"If the density of excitations in a thin wire ends up falling as $1/\sqrt t$, three of them must take part in each loss event." The claim has a sound basis: in a well-mixed population, loss in threes gives this tail, while loss in pairs gives $1/t$. The curves below are calculated for an ideal, endless line. In the "pairs" model, excitations wander at random, and whenever two meet, one disappears.

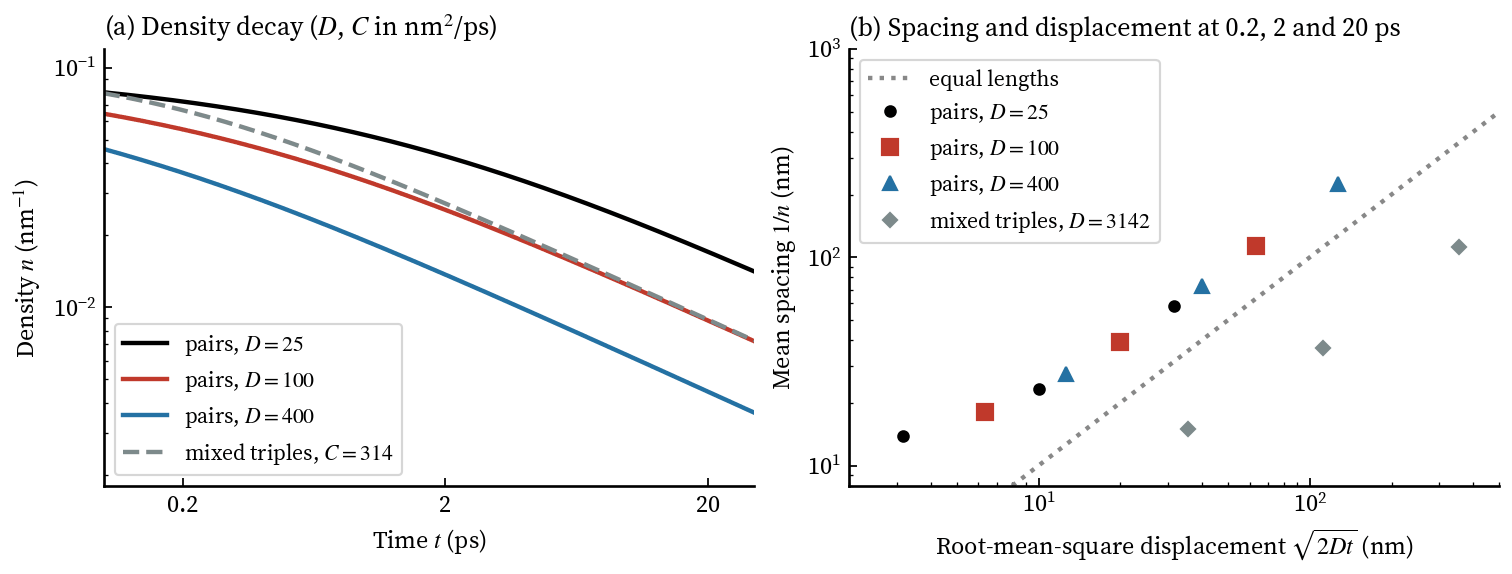

Follow the red and the dashed grey curves to the right in panel (a). One describes pairs, the other well-mixed triples, yet they run together. Pairs can produce this tail because they don't stay mixed: close neighbours react first, and the survivors must travel to find new partners.

That links the decay to a second measurement. The density $n$ can be followed through the light that the wire absorbs. The diffusivity $D$, which sets how fast excitations wander, can be found separately, by watching a small, faint spot of them spread along the wire. For the pairs model at late times, the two must fit together:

$$\frac1n\approx\sqrt{\pi}\,\sqrt{2Dt}$$

The mean spacing is thus about 1.8 times the typical displacement.

Try it at 20 ps. The merged curves lie near $0.009\ \mathrm{nm^{-1}}$, so the spacing is about 110 nm. In the pairs model, each excitation should have moved about $110/1.8\approx 60$ nm. In panel (b), the last red square meets this prediction. If both partners vanished at each meeting, half that distance would give this spacing. Now go straight across from the square to the last grey diamond and read the displacement there. Those excitations have the same spacing, but have travelled past several neighbours' worth of wire, as mixing requires. Their $D$ was chosen large for this reason; the triples' decay curve does not depend on it.

So the tail alone cannot count the partners. Adding the spread tests the mixing on which the claim rests. A match with either pair prediction would not prove pairs: triples that react quickly on meeting also fail to stay mixed.